Etch-product mole fraction from halogen utilization

A halogen gas X₂ flows over a solid M and carries it away as a volatile halide MXₘ. Given the fraction u of the halogen that ends up in the halide, this guide derives the fraction y of the exhaust molecules that are halide. At each "Predict" line, cover the text below it and write down your answer before reading on.

Premises and conventions

1. The feed is pure X₂. Its molar flow is Φ, in moles of X₂ molecules per unit time.
2. The reactor is in steady state, so no element accumulates in the gas, on the walls or on the solid surface.
3. The halogen leaves in two forms: as MXₘ, with molar flow P, and as X₂, with molar flow Q. Halogen atoms set free in the plasma have recombined to X₂ before the point where the exhaust is counted.
4. M enters the gas from the solid and leaves it as MXₘ. The number m is a positive integer, the count of halogen atoms in one product molecule.
5. The utilization u is the fraction of the halogen atoms fed that leave in MXₘ. It lies between 0 and 1.
6. The mole fraction is a ratio of molar flows: y = P/(P + Q).

The last convention also gives the composition of the gas at the counting point if all species cross it with the same mean velocity. The flow of each species is then its number density times one common factor, and this factor cancels in y. If the gas is ideal as well, the partial pressure of the product there is y times the total pressure.

Step 1. Count atoms

Predict: a fraction u of the X₂ feed is consumed. Is the product flow uΦ?

The feed brings in 2Φ moles of X atoms per unit time, because each X₂ molecule holds two. By the definition of u, the part 2uΦ leaves in the product. Each product molecule holds m of these atoms, so

m P = 2uΦ.

Division by m gives the product flow:

P = 2uΦ/m.

This equals uΦ when m = 2. For any other m the molecule count changes on reaction, and uΦ is the flow of X₂ consumed, not the flow of product formed.

Step 2. Find the unreacted flow

Predict: which balance fixes Q?

The halogen balance does. In steady state the X atoms that enter equal the X atoms that leave:

2Φ = m P + 2Q.

Insert m P = 2uΦ and solve for Q:

2Q = 2Φ − 2uΦ, so Q = (1 − u)Φ.

The balance of M adds no further condition on P and Q. It states that the solid loses P moles of M per unit time, since each product molecule carries one M atom.

Step 3. Add up the exhaust

Predict: for m = 4, is the total molar flow out larger than the feed, equal to it or smaller?

The sum of the two flows is

P + Q = Φ(1 − u + 2u/m).

Collect the terms in u:

P + Q = Φ[1 − u(m − 2)/m].

For m > 2 and u > 0 the bracket is less than 1, so fewer molecules leave than enter. For m = 4 it is 1 − u/2, and the flow shrinks. The solid adds atoms to the gas, yet the number of molecules falls, because each product molecule takes up the halogen of m/2 feed molecules.

The same total follows if the conversion is raised from zero in small steps. A step du removes Φ du of X₂ and adds (2/m)Φ du of product. The total therefore changes by (2/m − 1)Φ du. Integration from 0 to u, starting from the total Φ, gives Φ[1 + (2/m − 1)u], which is the expression above.

Step 4. Form the mole fraction

Predict: the feed flow Φ stands in both P and P + Q. Does y depend on it at fixed u?

Divide P by P + Q. The factor Φ cancels:

y = (2u/m)/(1 − u + 2u/m).

This is the general result. At fixed u and m it contains neither the feed flow nor the pressure. A change in either alters y through u alone under the premises stated.

Multiplying numerator and denominator by m gives a form without inner fractions:

y = 2u/D, with D = m(1 − u) + 2u = m − (m − 2)u.

For u from 0 to 1, both terms in m(1 − u) + 2u are non-negative, and they do not vanish together. Hence D is positive and the division is allowed.

Step 5. Specialize to silicon in chlorine

Predict: write the balanced reaction for SiCl₄, then reduce the general result for it.

The reaction is

Si + 2 Cl₂ → SiCl₄.

Here X is Cl, M is Si and m = 4. The product flow is P = uΦ/2 and the unreacted flow is Q = (1 − u)Φ. Their sum is (1 − u/2)Φ, so

y = (u/2)/(1 − u/2) = u/(2 − u).

The last form comes from multiplying numerator and denominator by 2.

Step 6. Test the ends and the slope

Predict: what must y be at u = 0 and at u = 1, whatever m is?

At u = 0 no product forms, and the formula gives y = 0. At u = 1 no X₂ remains. Then D = 2 and y = 1, as a pure product stream requires.

Between the ends, differentiate y = 2u/D. Since dD/du = −(m − 2), the quotient rule gives

dy/du = [2D + 2u(m − 2)]/D².

The numerator is 2m − 2(m − 2)u + 2u(m − 2) = 2m. Therefore

dy/du = 2m/D².

This is positive, so y rises steadily with u. At u = 0, where D = m, the slope is 2/m. At u = 1, where D = 2, it is m/2. For SiCl₄ the slope grows from 1/2 to 2 across the range.

Predict: for SiCl₄ at partial conversion, is y above or below u?

Subtract u from y:

y − u = u(2 − D)/D.

Because 2 − D = −(m − 2)(1 − u), this becomes

y − u = −(m − 2)u(1 − u)/D.

For m > 2 and 0 < u < 1 the right side is negative. The product mole fraction is then smaller than the utilization. For m = 2 the two are equal, and for m = 1 the mole fraction is the larger one.

The curves share their two end points, and between these the product mole fraction at a given utilization is smaller the larger m is. Plotted is y against u, with m held at 1, 2, 4 and 6 in turn. The straight line for m = 2 is y = u; the curve for m = 1 bends above it, and those for m = 4 and m = 6 sag below it.

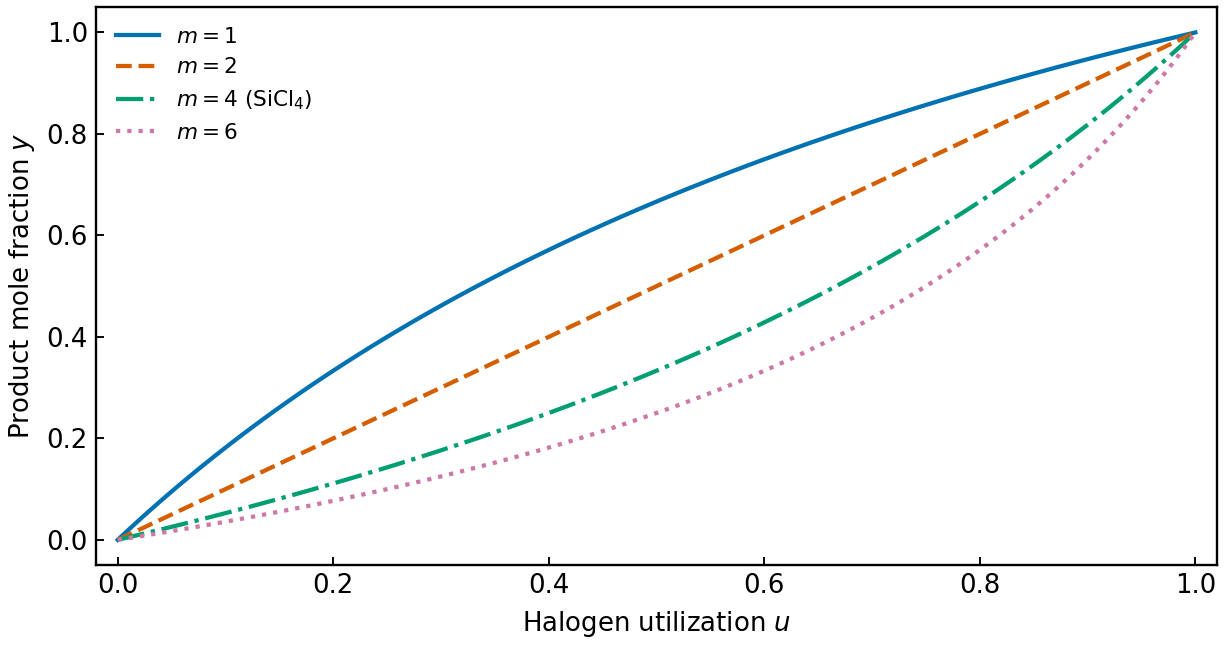

Step 7. Turn the result round

Suppose y is known and u is wanted.

Predict: for SiCl₄, does y = 1/2 mean that half the chlorine has been used?

Start from yD = 2u and write out D:

m y − (m − 2)u y = 2u.

Move the terms in u to one side:

m y = u[2 + (m − 2)y].

The bracket is at least 1 for every positive integer m and y from 0 to 1, so division is allowed:

u = m y/[2 + (m − 2)y].

This form has a direct reading. In one mole of exhaust, the product holds m y moles of X atoms and the X₂ holds 2(1 − y). Their sum is 2 + (m − 2)y. The right side is therefore the share of the halogen atoms that sits in the product, which is the definition of u.

For SiCl₄ the inverse is

u = 4y/(2 + 2y) = 2y/(1 + y).

At y = 1/2 it gives u = 2/3. Half the molecules are SiCl₄, but each of them holds twice as many chlorine atoms as a Cl₂ molecule, so two thirds of the chlorine has been used.

Step 8. See what the recombination premise does

Premise 3 has all unused halogen leaving as X₂. Replace it for this step: let a fraction d of the unused halogen atoms leave as free X atoms, and the rest as X₂.

Predict: at the same u, does this raise or lower the product mole fraction?

The unused halogen amounts to 2(1 − u)Φ moles of atoms per unit time. Of these, 2d(1 − u)Φ leave as single atoms. The others pair up and leave as (1 − d)(1 − u)Φ moles of X₂. Together the two forms make

2d(1 − u)Φ + (1 − d)(1 − u)Φ = (1 + d)(1 − u)Φ

moles of particles per unit time. The product flow is still 2uΦ/m, since it was fixed by u and m. With y′ for the product fraction among all particles,

y′ = (2u/m)/[(1 + d)(1 − u) + 2u/m].

At d = 0 this is the earlier result. For d > 0 and 0 < u < 1 the denominator is larger and y′ is smaller than y. A mole fraction counted before recombination is complete thus refers to a different particle count, although the utilization is the same. The illustration below returns to premise 3, that is, to d = 0.

Step 9. Get the utilization from the silicon lost

Predict: which two amounts suffice to find u for silicon in Cl₂?

Let n₀ be the amount of Cl₂ fed during a steady run and n_P the amount of SiCl₄ formed in the same time. Multiplying the flow relation P = uΦ/2 by the run time gives n_P = u n₀/2, so

u = 2n_P/n₀.

By premise 4 each silicon atom removed leaves as one SiCl₄ molecule. If the silicon loses the mass w, and one atom has the mass μ, then

n_P = w/(μN_A),

where N_A is the Avogadro constant. If the feed is metered as the volume V₀ that it would fill as an ideal gas at the reference pressure p₀ and temperature T₀, then

n₀ = p₀V₀/(RT₀),

where R is the gas constant. The reference conditions belong to the metering convention and need not be those in the reactor.

Numerical illustration: silicon in Cl₂

Take an exercise in which a silicon wafer is etched in steady state for 60 s. The given data are:

Cl₂ fed in this time: V₀ = 100 cm³, referred to p₀ = 101325 Pa and T₀ = 273.15 K
Mass lost by the silicon: w = 0.022 g
Mass of a silicon atom: μ = 28.085 amu

Predict: before using the formula for y, find how much Cl₂ is left over.

The amount fed is n₀ = p₀V₀/(RT₀) = 0.00446 mol. The amount of SiCl₄ formed is n_P = w/(μN_A) = 7.83 × 10⁻⁴ mol. Each mole of SiCl₄ uses two moles of Cl₂, so the Cl₂ left over is n₀ − 2n_P = 0.00289 mol.

The utilization is

u = 2n_P/n₀ = 0.351.

The product mole fraction follows:

y = u/(2 − u) = 0.213.

The direct count n_P/(n_P + n₀ − 2n_P) gives 0.213, the same value. Dividing the product by the feed instead of the exhaust would give n_P/n₀ = 0.176, which is too low because the exhaust holds fewer molecules than the feed: their ratio is 1 − u/2 = 0.824. Under the stated premises, 35.1 percent of the chlorine is used, and SiCl₄ makes up 21.3 percent of the exhaust molecules.